## Crossover between kick-out and dissociative transport

A foreign atom A occupies a crystal as a slow substitutional atom $A_s$ or as a mobile interstitial $A_i$. The two forms interchange through native point defects, the self-interstitial $I$ and the vacancy $V$:

$$A_i \rightleftharpoons A_s + I \quad\text{(kick-out)},\qquad A_i + V \rightleftharpoons A_s \quad\text{(dissociative)},\qquad I+V\rightleftharpoons 0 .$$

The following premises hold throughout.

- All species are dilute and neutral, and the diffusion coefficients $D_i$, $D_I$, $D_V$ do not depend on position. $A_s$ itself does not move.
- The three reactions are in local equilibrium at every depth.
- The crystal contains no internal sinks or sources of native defects. They are created and removed at the surfaces.
- The foreign interstitials are fast, so that $C_i=C_i^{eq}$ at every depth. Problem 4 turns this premise into a condition on $D_iC_i^{eq}$.

The superscript $eq$ marks the concentration in equilibrium with the source of A at the surface. The depth $x$ is counted from the surface into the crystal, and a flux is positive towards larger $x$. The abbreviations are

$$u=\frac{C_s}{C_s^{eq}},\qquad P_V=D_VC_V^{eq},\qquad P_I=D_IC_I^{eq}.$$

### Problem 1: Native defects tied to the foreign atom

Express $C_I$ and $C_V$ through $u$, and show that the three reactions are compatible.

**Solution.** The law of mass action for the kick-out reaction reads

$$\frac{C_sC_I}{C_i}=\frac{C_s^{eq}C_I^{eq}}{C_i^{eq}} .$$

With $C_i=C_i^{eq}$ it gives $C_I=C_I^{eq}/u$. For the dissociative reaction,

$$\frac{C_s}{C_iC_V}=\frac{C_s^{eq}}{C_i^{eq}C_V^{eq}}
\quad\Rightarrow\quad C_V=C_V^{eq}\,u .$$

Hence

$$C_I=\frac{C_I^{eq}}{u},\qquad C_V=C_V^{eq}u. \tag{1}$$

The product is $C_IC_V=C_I^{eq}C_V^{eq}$, which is the mass-action law of the third reaction. The three conditions are therefore compatible. Where $u<1$, self-interstitials are supersaturated and vacancies are undersaturated.

### Problem 2: The effective diffusion coefficient

Find a combination of concentrations that no reaction changes. Derive from it a diffusion equation for $C_s$.

**Solution.** One forward kick-out event raises $C_s$ and $C_I$ by the same amount. One forward dissociative event raises $C_s$ and lowers $C_V$ by the same amount. Recombination lowers $C_I$ and $C_V$ equally. The combination $C_s+C_V-C_I$ is unchanged in all three cases, so transport alone can alter it:

$$\frac{\partial}{\partial t}\left(C_s+C_V-C_I\right)=-\frac{\partial j}{\partial x},\qquad
j=-D_V\frac{\partial C_V}{\partial x}+D_I\frac{\partial C_I}{\partial x}. \tag{2}$$

The flux $j$ is the vacancy flux minus the self-interstitial flux. From (1),

$$\frac{\partial C_V}{\partial x}=\frac{C_V^{eq}}{C_s^{eq}}\frac{\partial C_s}{\partial x},\qquad
\frac{\partial C_I}{\partial x}=-\frac{C_I^{eq}C_s^{eq}}{C_s^2}\frac{\partial C_s}{\partial x}.$$

The opposite signs of the two derivatives make the two terms of $j$ add. The time derivatives have the same form, with $C_V^{eq}/C_s^{eq}=C_V/C_s$ and $C_I^{eq}C_s^{eq}/C_s^2=C_I/C_s$. Equation (2) becomes

$$\left(1+\frac{C_V}{C_s}+\frac{C_I}{C_s}\right)\frac{\partial C_s}{\partial t}
=\frac{\partial}{\partial x}\left(D_{eff}\frac{\partial C_s}{\partial x}\right),$$

$$D_{eff}=\frac{1}{C_s^{eq}}\left[D_VC_V^{eq}+D_IC_I^{eq}\left(\frac{C_s^{eq}}{C_s}\right)^2\right]=\frac{P_V+P_I/u^2}{C_s^{eq}}. \tag{3}$$

If $C_s\gg C_V$ and $C_s\gg C_I$, the bracket on the left tends to 1, and $C_s$ obeys a diffusion equation with the coefficient $D_{eff}$.

### Problem 3: The crossover

Identify the two channels in (3), find the concentration at which they are equal, and state when this concentration can occur during in-diffusion with $0<u\le 1$.

**Solution.** The first term of (3) stems from the inflow of vacancies, which feeds the dissociative reaction. The second stems from the outflow of self-interstitials, which removes the product of the kick-out reaction. Since all reactions are in local equilibrium, a channel is defined here by the native defect that carries the flux. The terms are equal when $P_V=P_I/u^2$, so

$$\boxed{\;u^*=\frac{C_s^*}{C_s^{eq}}=\sqrt{\frac{D_IC_I^{eq}}{D_VC_V^{eq}}}\;} \tag{4}$$

The dissociative share of $D_{eff}$ is

$$f_V=\frac{P_V}{P_V+P_I/u^2}=\frac{u^2}{u^2+u^{*2}} . \tag{5}$$

It increases with $u$. The dissociative channel leads for $u>u^*$ and the kick-out channel for $u<u^*$. At the crossover itself $D_{eff}=2P_V/C_s^{eq}$.

The crossover lies below the solubility, $u^*<1$, if and only if $P_I<P_V$. If $P_I>P_V$, the kick-out channel leads at every $u\le1$.

### Problem 4: Depth of the crossover

A wafer takes up A equally through both faces, where $u=1$. Let $L$ be half its thickness, $u_m<u^*<1$ the value of $u$ at the midplane, and $j_0$ the rate at which the dose $\int_0^L C_s\,dx$ grows. Assume that $C_s\gg C_V,C_I$ and that $C_s$ is rising at every depth between the face and the midplane. Enclose the crossover depth $x^*$ between two bounds. Then find how far $C_i$ departs from $C_i^{eq}$.

**Solution.** Insert (1) into the flux (2):

$$j=-\frac{\partial\Phi}{\partial x},\qquad \Phi(u)=P_Vu-\frac{P_I}{u}. \tag{6}$$

By symmetry $j=0$ at the midplane, so integrating $\partial C_s/\partial t=-\partial j/\partial x$ over the half-wafer gives $j(0)=j_0$. Because $C_s$ is rising, $j$ falls steadily from $j_0$ to zero and is positive in between. Since $\Phi$ increases with $u$, $u$ then falls steadily with depth and passes $u^*$ once.

At the crossover, $\Phi(u^*)=\sqrt{P_VP_I}-\sqrt{P_VP_I}=0$. Integrating (6) from the face to $x^*$ therefore gives

$$\int_0^{x^*}j\,dx=\Phi(1)-\Phi(u^*)=P_V-P_I .$$

The integrand is at most $j_0$, which yields the lower bound. Because $j$ falls with depth, its mean over $[0,x^*]$ is at least its mean over $[0,L]$, which yields the upper bound:

$$\frac{P_V-P_I}{j_0}\;\le\; x^*\;\le\; L\,\frac{P_V-P_I}{\Phi(1)-\Phi(u_m)}, \tag{7}$$

$$\Phi(1)-\Phi(u_m)=P_V(1-u_m)+P_I\left(\frac1{u_m}-1\right).$$

The atoms of A travel as interstitials. To leading order $C_i$ is constant in time, so the conservation of A reads $\partial C_s/\partial t=-\partial J_i/\partial x$ with $J_i=-D_i\,\partial C_i/\partial x$. Both $J_i$ and $j$ vanish at the midplane, hence $J_i=j$. Integration from the face gives

$$\frac{C_i^{eq}-C_i}{C_i^{eq}}=\frac{\Phi(1)-\Phi(u)}{D_iC_i^{eq}} . \tag{8}$$

The departure is largest at the midplane. Foreign interstitials are fast in the required sense when $D_iC_i^{eq}\gg\Phi(1)-\Phi(u_m)$.

### Problem 5: A model of gold in silicon at 850 °C

Gold diffuses into a thinned silicon wafer from both faces at 850 °C. The model uses these assumed parameters:

| Species | Diffusion coefficient (cm²/s) | Equilibrium concentration (cm⁻³) |
|---|---|---|
| Vacancy | 2.5 × 10⁻⁸ | 10¹² |
| Self-interstitial | 10⁻⁶ | 10¹⁰ |
| Interstitial gold | 10⁻⁵ | 10¹² |
| Substitutional gold | 0 | 10¹⁵ |

The half-thickness is 50 µm. At the moment considered, $C_s$ is rising at every depth between the face and the midplane, $u_m=$ 0.2, and the dose per face grows at 2 × 10⁷ cm⁻² s⁻¹.

(a) Which channel leads close to the surface, and where does the lead change?
(b) Are the premises of the derivation met?
(c) At which temperature does the crossover reach the solubility? Take $P_V$ and $P_I$ as Arrhenius functions with constant prefactors and activation energies $Q_V$ and $Q_I$, with an assumed difference $\Delta Q=Q_I-Q_V=$ 0.8 eV.

**Solution.** (a) The two products are $P_V=$ 25000 cm⁻¹ s⁻¹ and $P_I=$ 10000 cm⁻¹ s⁻¹. Equation (4) gives $u^*=$ 0.632, which means $C_s^*=$ 6.32 × 10¹⁴ cm⁻³. Equations (3) and (5) give:

| Place | $u$ | $D_{eff}$ (cm²/s) | Dissociative share $f_V$ |
|---|---|---|---|
| Surface | 1 | 3.50 × 10⁻¹¹ | 0.714 |
| Crossover | 0.632 | 5.00 × 10⁻¹¹ | 0.500 |
| Midplane | 0.2 | 2.75 × 10⁻¹⁰ | 0.0909 |

Close to the surface the dissociative channel leads. By (7), the lead passes to the kick-out channel at a depth between 7.50 µm and 12.5 µm.

The two terms of $D_{eff}$ cross at $u^*=$ 0.632: above this value the constant dissociative term is the larger, and below it the kick-out term takes over and makes $D_{eff}$ rise towards small $u$. The plot shows $D_{eff}$ and its two terms from (3) against $u$ on logarithmic axes, with $P_V=$ 25000 cm⁻¹ s⁻¹, $P_I=$ 10000 cm⁻¹ s⁻¹ and $C_s^{eq}=$ 10¹⁵ cm⁻³ held fixed.

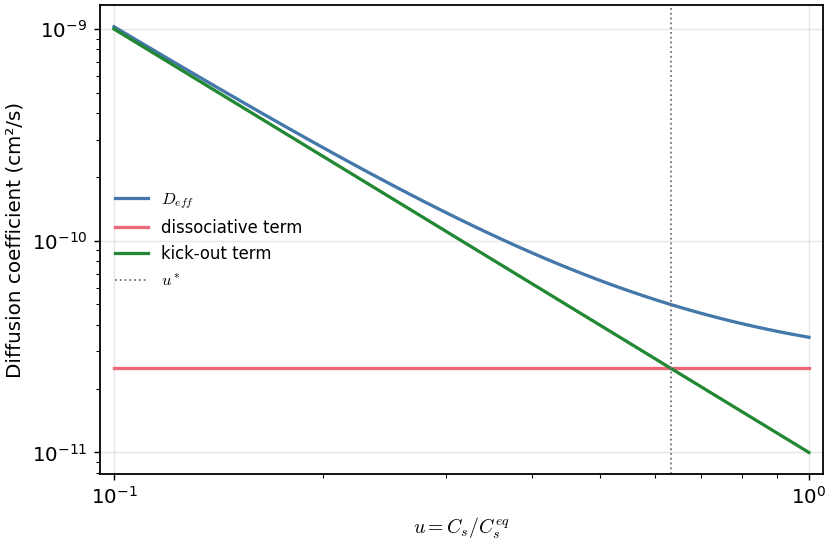

(b) By (1), $C_V/C_s=C_V^{eq}/C_s^{eq}$ at every depth, here 0.00100. The ratio $C_I/C_s=C_I^{eq}/(C_s^{eq}u^2)$ is largest at the midplane, where it is 2.50 × 10⁻⁴. By (8), the relative departure of $C_i$ from equilibrium is at most 0.00600. All three numbers are small compared with 1, so the model satisfies both the concentration condition and the condition of fast foreign interstitials.

(c) Let $T_0$ be the temperature of the anneal. Equation (4) gives

$$u^{*2}(T)=\frac{P_I(T_0)}{P_V(T_0)}\exp\left[-\frac{\Delta Q}{k_B}\left(\frac1T-\frac1{T_0}\right)\right].$$

Setting $u^*=1$ yields

$$\frac1{T_1}=\frac1{T_0}-\frac{k_B}{\Delta Q}\ln\frac{P_V(T_0)}{P_I(T_0)} .$$

With $T_0=$ 1123 K, the result is $T_1=$ 1263 K, or 990 °C. Since $\Delta Q>0$, $u^*$ rises with temperature. Below $T_1$ the model has a layer next to the surface in which the dissociative channel leads. Above $T_1$ the kick-out channel leads at every concentration up to the solubility.